# The coupled boundary-layer limit of chloride growth: InAs

## System, conventions and result

Indium arsenide grows from indium monochloride by the reaction

$$\mathrm{InCl}+\tfrac14\,\mathrm{As_4}+\tfrac12\,\mathrm{H_2}\rightleftharpoons \mathrm{InAs(s)}+\mathrm{HCl}. \tag{1}$$

Three gases must reach the wafer and one must leave it, so the growth rate depends on four transport steps at once.

The stoichiometric coefficients $\nu_i$ are negative for reactants: $-1$, $-\tfrac14$, $-\tfrac12$ and $+1$ for InCl, As₄, H₂ and HCl. Their magnitudes are $n_i=|\nu_i|$, and their sum is $\Delta\nu=-\tfrac34$. All sums run over these four gases. The coordinate $z$ points from the surface into the gas, and the molar flux $N_i$ is positive along $z$. The growth flux $J$, in moles of InAs per area and time, is positive for deposition and negative for etching.

The model has five premises.

1. The gas is ideal, isothermal and in a steady state above a flat wafer. Reaction (1) is the single reaction. Any AsH₃ or AsCl₃ in the feed is taken as converted upstream, and As₂ and higher chlorides are left out.
2. The four gases are dilute in an inert carrier and diffuse independently. The net molar flow caused by the reaction, the Stefan flow, is left out of the flux law.
3. Beyond a boundary layer of thickness $\delta_i$, gas $i$ has a fixed bulk concentration $c_i>0$. Transport across the layer is described by a mass-transfer velocity $h_i$.
4. The gas touching the surface is in equilibrium with pure InAs.
5. The bulk gas is close to equilibrium with the solid.

The distance from equilibrium is measured by the logarithmic supersaturation

$$s=-\frac{\Delta G}{RT},\qquad \Delta G=\mu_{\mathrm{InAs}}+\sum_i\nu_i\mu_i^{b}, \tag{2}$$

where $\mu_i^b$ are the bulk chemical potentials, $R$ is the gas constant and $T$ the temperature. For ideal gases, with partial pressures $p_i=c_iRT$, standard pressure $p^\circ$ and equilibrium constant $K$, this becomes

$$s=\ln K-\sum_i\nu_i\ln\frac{c_iRT}{p^\circ}
=\ln\frac{K\,p_{\mathrm{InCl}}\,p_{\mathrm{As_4}}^{1/4}\,p_{\mathrm{H_2}}^{1/2}}{p_{\mathrm{HCl}}\,(p^\circ)^{3/4}}. \tag{3}$$

The result to be derived is that, to first order in $s$,

$$\boxed{J=\frac{s}{r},\qquad r=\sum_i r_i,\qquad r_i=\frac{n_i^2}{h_ic_i}} \tag{4}$$

or, written out,

$$r=\frac{1}{(hc)_{\mathrm{InCl}}}+\frac{1}{16\,(hc)_{\mathrm{As_4}}}+\frac{1}{4\,(hc)_{\mathrm{H_2}}}+\frac{1}{(hc)_{\mathrm{HCl}}}.$$

We call $r_i$ the transport resistance of gas $i$ and $w_i=r_i/r$ its share. The shares add up to one. The chemistry enters $r$ through the coefficients $n_i$, so the same formula holds for GaAs with GaCl in place of InCl.

## Route 1: diffusion profiles and the mass-action law

This route finds the surface concentrations for a given $J$ and then requires them to be in equilibrium.

**Step 1: fluxes.** Each mole of InAs consumes or releases $n_i$ moles of gas $i$ at the surface. Nothing reacts inside the layer, so each steady flux is independent of $z$:

$$N_i=\nu_iJ.$$

**Step 2: profiles.** Let $C_i(z)$ be the local concentration and $D_i$ a constant diffusivity. Integrating Fick's law, $N_i=-D_i\,dC_i/dz$, with $C_i(\delta_i)=c_i$ gives

$$C_i(z)=c_i+\frac{\nu_iJ}{D_i}\,(\delta_i-z).$$

With $h_i=D_i/\delta_i$, the surface concentration is

$$c_i^{s}=c_i\left(1+\frac{\nu_iJ}{h_ic_i}\right). \tag{5}$$

During growth the three reactants are depleted at the surface and HCl accumulates there.

**Step 3: interface equilibrium.** The surface concentrations obey the mass-action law,

$$\ln K=\sum_i\nu_i\ln\frac{c_i^sRT}{p^\circ}.$$

Inserting this into (3) eliminates $K$ and leaves $s=\sum_i\nu_i\ln(c_i^s/c_i)$. With (5),

$$s=\sum_i\nu_i\ln\left(1+\frac{\nu_iJ}{h_ic_i}\right)\equiv f(J). \tag{6}$$

**Step 4: uniqueness.** All surface concentrations are positive when $J$ lies between $-(hc)_{\mathrm{HCl}}$ and the smallest of the reactant values $h_ic_i/n_i$. On this interval

$$f'(J)=\sum_i\frac{\nu_i^2}{h_ic_i+\nu_iJ}>0,$$

and $f$ runs from $-\infty$ to $+\infty$. Equation (6) therefore has one root for each $s$. Since $f(0)=0$, that root has the sign of $s$.

**Step 5: small supersaturation.** Using $\ln(1+u)=u-u^2/2+\dots$ in (6),

$$s=J\sum_i\frac{\nu_i^2}{h_ic_i}-\frac{J^2}{2}\sum_i\frac{\nu_i^3}{(h_ic_i)^2}+\dots$$

The first sum is $r$, so the leading term gives (4). Each coefficient appears squared because it acts twice: once in the flux that the gas must carry, and once as its exponent in the mass-action law. The square removes the sign, so the product HCl adds resistance just as the reactants do.

Substituting $J=s/r$ into the quadratic term gives the next order:

$$J=\frac{s}{r}\left[1+b\,s+O(s^2)\right],\qquad b=\frac12\sum_i\frac{w_i^2}{\nu_i}. \tag{7}$$

To first order, the fractional change of gas $i$ across the layer is $\nu_iJ/(h_ic_i)=s\,w_i/\nu_i$. Premise 5 thus means $|s|\,w_i/n_i\ll1$ for each gas.

## Route 2: minimum entropy production

This route solves no diffusion equation and makes no use of the mass-action law. It rests on Prigogine's theorem: when fluxes are linear in their driving forces, with constant and symmetric coefficients and fixed reservoir conditions, the steady state has the least entropy production among the states that the constraints allow.

**Step 1: linear response.** Describe each gas by the departure of its chemical potential from the bulk value,

$$\phi_i(z)=\frac{\mu_i(z)-\mu_i^b}{RT},\qquad \phi_i(\delta_i)=0.$$

The Einstein relation gives a dilute species the mobility $D_i/RT$. Near equilibrium the concentration in the transport coefficient is held at its bulk value, so

$$N_i=-D_ic_i\,\phi_i',$$

where the prime means $d/dz$. The matrix of coefficients is diagonal, hence symmetric, and it does not depend on the $\phi_i$. The diffusivity may be a prescribed function of $z$, and we define

$$\frac1{h_i}=\int_0^{\delta_i}\frac{dz}{D_i(z)},$$

which reduces to $h_i=D_i/\delta_i$ for constant $D_i$.

**Step 2: the quantity to minimise.** Diffusion produces entropy at the rate $-\sum_iN_i\mu_i'/T$ per volume. An interface at equilibrium produces none. The entropy production per wafer area is therefore

$$\sigma=R\sum_i c_i\int_0^{\delta_i}D_i\,\phi_i'^{\,2}\,dz. \tag{8}$$

**Step 3: the constraint.** Interface equilibrium means $\mu_{\mathrm{InAs}}+\sum_i\nu_i\mu_i(0)=0$. Subtracting $\Delta G$ of (2) and dividing by $RT$ gives

$$\sum_i\nu_i\,\phi_i(0)=s. \tag{9}$$

This fixes one combination of the four surface potentials. The shapes of the profiles and the division of $s$ among the gases remain free.

**Step 4: minimise over the shapes.** Write $\phi_i'$ as the product of $\sqrt{D_i}\,\phi_i'$ and $1/\sqrt{D_i}$. The Cauchy–Schwarz inequality for integrals gives

$$\phi_i(0)^2=\left(\int_0^{\delta_i}\phi_i'\,dz\right)^2\le\frac{1}{h_i}\int_0^{\delta_i}D_i\,\phi_i'^{\,2}\,dz,$$

with equality when $D_i\phi_i'$ is constant. Hence

$$\sigma\ge R\sum_i h_ic_i\,\phi_i(0)^2.$$

**Step 5: minimise over the division.** The Cauchy–Schwarz inequality for sums, applied to (9), gives

$$s^2\le\left(\sum_i\frac{\nu_i^2}{h_ic_i}\right)\left(\sum_ih_ic_i\,\phi_i(0)^2\right),$$

with equality when $\phi_i(0)$ is proportional to $\nu_i/(h_ic_i)$. The first bracket is $r$. Both equalities can be met together, and (9) fixes the constant of proportionality:

$$\sigma_{\min}=\frac{R\,s^2}{r},\qquad \phi_i(0)=\frac{s}{r}\,\frac{\nu_i}{h_ic_i}. \tag{10}$$

**Step 6: overall balance.** In the steady state the layer itself does not change. The net process is the conversion of bulk gas into solid, which dissipates the Gibbs energy $-\Delta G=RTs$ per mole of InAs. Thus $\sigma=RJs$. Equating this to $\sigma_{\min}$ for $s\neq0$ gives

$$J=\frac{s}{r},$$

which is (4) again.

The minimising profiles carry the fluxes $N_i=h_ic_i\phi_i(0)=\nu_iJ$, so the flux relations that started Route 1 emerge here from the minimum. Equation (10) also gives $\nu_i\phi_i(0)=w_is$. The share $w_i$ is therefore the fraction of the supersaturation spent on moving gas $i$, and also that gas's fraction of the entropy production.

## When HCl removal limits growth

At fixed bulk composition, differentiating (4) gives

$$\frac{\partial\ln |J|}{\partial\ln h_i}=w_i.$$

The gas with the largest $n_i^2/(h_ic_i)$ has the strongest control over the rate. InCl and HCl have the same $n_i$, so HCl outweighs InCl whenever $(hc)_{\mathrm{HCl}}<(hc)_{\mathrm{InCl}}$. A scarce product is hard to remove in this sense: a small addition at the surface changes its logarithm, and hence its chemical potential, by a large amount.

Equation (6) turns this into a bound. For $J>0$ each reactant term in it is positive, so the HCl term is smaller than $s$, and

$$J<(hc)_{\mathrm{HCl}}\,(e^s-1). \tag{11}$$

By (3), $c_{\mathrm{HCl}}e^s$ is the HCl concentration that would be in equilibrium with the bulk reactants. However fast the reactants are transported, growth cannot outrun the removal of HCl from that concentration.

Adding HCl to the feed lowers its resistance, but it also lowers $s$. At fixed $K$ and $h_i$, (3) and (4) give

$$\frac{\partial J}{\partial\ln c_i}=\frac{-\nu_i+s\,w_i}{r}.$$

For HCl this is negative when $s\,w_{\mathrm{HCl}}<1$, so within premise 5 added HCl slows growth.

## Worked example: InAs at 0.1 atm

Take a total pressure $P$ of 0.1 atm, a temperature of 1000 K and the mole fractions $x_i$ in the table, with nitrogen making up the balance. The model has these assumed parameters: the tabulated diffusivities, a common layer thickness of 1 cm, an equilibrium constant of 12 for a standard pressure of 1 atm, and a molar volume of the solid of 33 cm³/mol. The results below belong to this model.

The total concentration $c_t=P/RT$ is 1.22 mol/m³, and $c_i=x_ic_t$.

| Gas | $x_i$ | Assumed $D_i$ (cm²/s) | $r_i$ (m² s/mol) | $w_i$ (%) |
|---|---|---|---|---|
| InCl | 0.01 | 10 | 821 | 12.5 |
| As₄ | 0.003 | 6 | 285 | 4.33 |
| H₂ | 0.05 | 60 | 6.84 | 0.104 |
| HCl | 0.001 | 15 | 5470 | 83.1 |

Equation (3) gives a supersaturation of 0.110, and the total resistance is 6580 m² s/mol. The growth flux from (4) is 1.68 × 10⁻⁵ mol/(m² s). Multiplied by the molar volume, this is a growth rate of 0.553 nm/s.

HCl holds most of the resistance, although it diffuses faster than InCl. Doubling one $h_i$ multiplies $J$ by $1/(1-w_i/2)$, which is 1.71 for HCl and 1.07 for InCl.

The coefficient $b$ in (7) is 0.334, which predicts a correction of 3.7 %. The numerical root of (6) lies 3.7 % above the linear value and reaches 82 % of the bound (11).

The next table varies the HCl fraction with the other three fractions and $K$ fixed. Fluxes are in mol/(m² s).

| $x_{\mathrm{HCl}}$ | $s$ | $J$ from (4) | $J$ from (6) | Ratio (6)/(4) |
|---|---|---|---|---|
| 0.0012 | −0.0719 | −1.27 × 10⁻⁵ | −1.24 × 10⁻⁵ | 0.978 |
| 0.001 | 0.110 | 1.68 × 10⁻⁵ | 1.74 × 10⁻⁵ | 1.04 |
| 0.0008 | 0.334 | 4.20 × 10⁻⁵ | 4.72 × 10⁻⁵ | 1.13 |
| 0.0005 | 0.804 | 6.67 × 10⁻⁵ | 9.20 × 10⁻⁵ | 1.38 |

The first row is undersaturated and etches. In the other rows the flux rises as HCl is withdrawn, and the linear law falls further below the root of (6) as $s$ grows.

The growth flux $J$ is plotted against $x_{\mathrm{HCl}}$ at 1000 K and 0.1 atm, with the other three fractions and $K$ fixed. The linear law (4) touches the root of (6) at $x_{\mathrm{HCl}}=0.00112$, where $s=0$ and growth gives way to etching. On the growth side the root lies above the linear law and below the bound (11), which is the flux that HCl removal alone would allow.

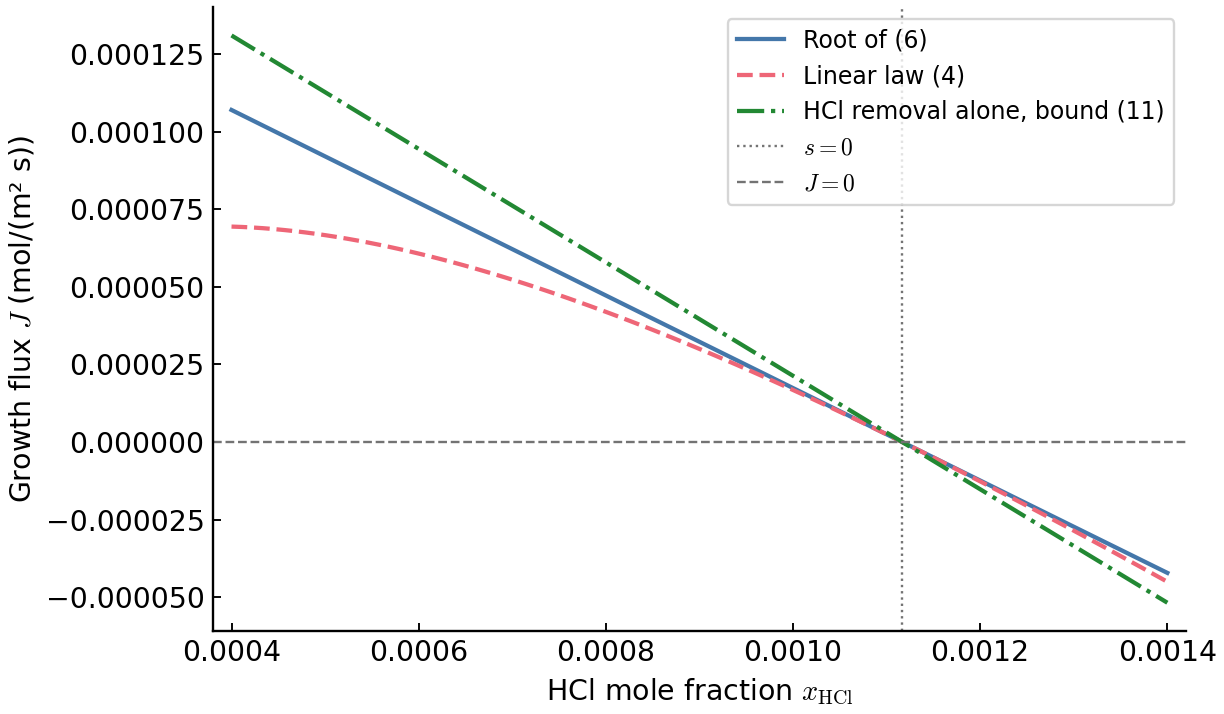

Now vary the total pressure at fixed temperature, mole fractions and layer thickness, taking $D_i\propto1/P$ from the kinetic theory of dilute gases. Each product $h_ic_i$ stays constant, and so does $r$. By (3), $s$ changes by $\tfrac34\ln(P_2/P)$ on going from $P$ to $P_2$. Growth in the base case therefore stops at $P_2=P\,e^{-4s/3}$, which is 0.0863 atm.

## What each route assumes

Both routes use premises 1 to 4. They differ in their working principles and in where premise 5 enters.

| | Route 1 | Route 2 |
|---|---|---|
| Transport | Fick's law with constant $D_i$ | Flux linear in the chemical-potential gradient, with prescribed $D_i(z)$ |
| Interface | Mass-action law for concentrations | Linear constraint on chemical potentials |
| Steady state | Constant fluxes $N_i=\nu_iJ$ | Minimum entropy production and the overall Gibbs-energy balance |
| Small $s$ | Used in the last step | Used from the first step |
| Further results | Nonlinear law (6), correction (7), bound (11) | Division of the dissipation among the gases |

Route 1 uses the boundary layer through (5) alone. Any transport law of the form $N_i=h_i(c_i^s-c_i)$, with $h_i$ independent of the fluxes, therefore leads to the same equations (6) and (4). Route 2 needs constant coefficients for Prigogine's theorem, so it gives the first order in $s$ and says nothing about $b$.

Both routes leave out the Stefan flow, although reaction (1) removes more gas than it releases. Its effect can be derived when all gases, including the carrier, share one diffusivity $D$ and one velocity $h$. With local mole fractions $X_i(z)$ and total flux $\Delta\nu\,J$, the flux law is

$$\nu_iJ=-D\,c_t\,X_i'+X_i\,\Delta\nu\,J.$$

To first order in $J$, the last $X_i$ takes its bulk value $x_i$, so $c_i^s-c_i=(\nu_i-x_i\Delta\nu)J/h$. Inserting this into $s=\sum_i\nu_i\ln(c_i^s/c_i)$ and linearising gives $J=s/r$ with

$$r=\frac{1}{h\,c_t}\left(\sum_i\frac{n_i^2}{x_i}-\frac{9}{16}\right).$$

The Stefan flow contributes the term $-(\Delta\nu)^2=-9/16$. For the base composition of the example, it lowers this equal-diffusivity resistance by 0.050 %. It exceeds the hydrogen term $1/(4x_{\mathrm{H_2}})$ in magnitude when $x_{\mathrm{H_2}}>4/9$, so with hydrogen as the carrier a calculation that keeps the hydrogen resistance must keep the Stefan term as well.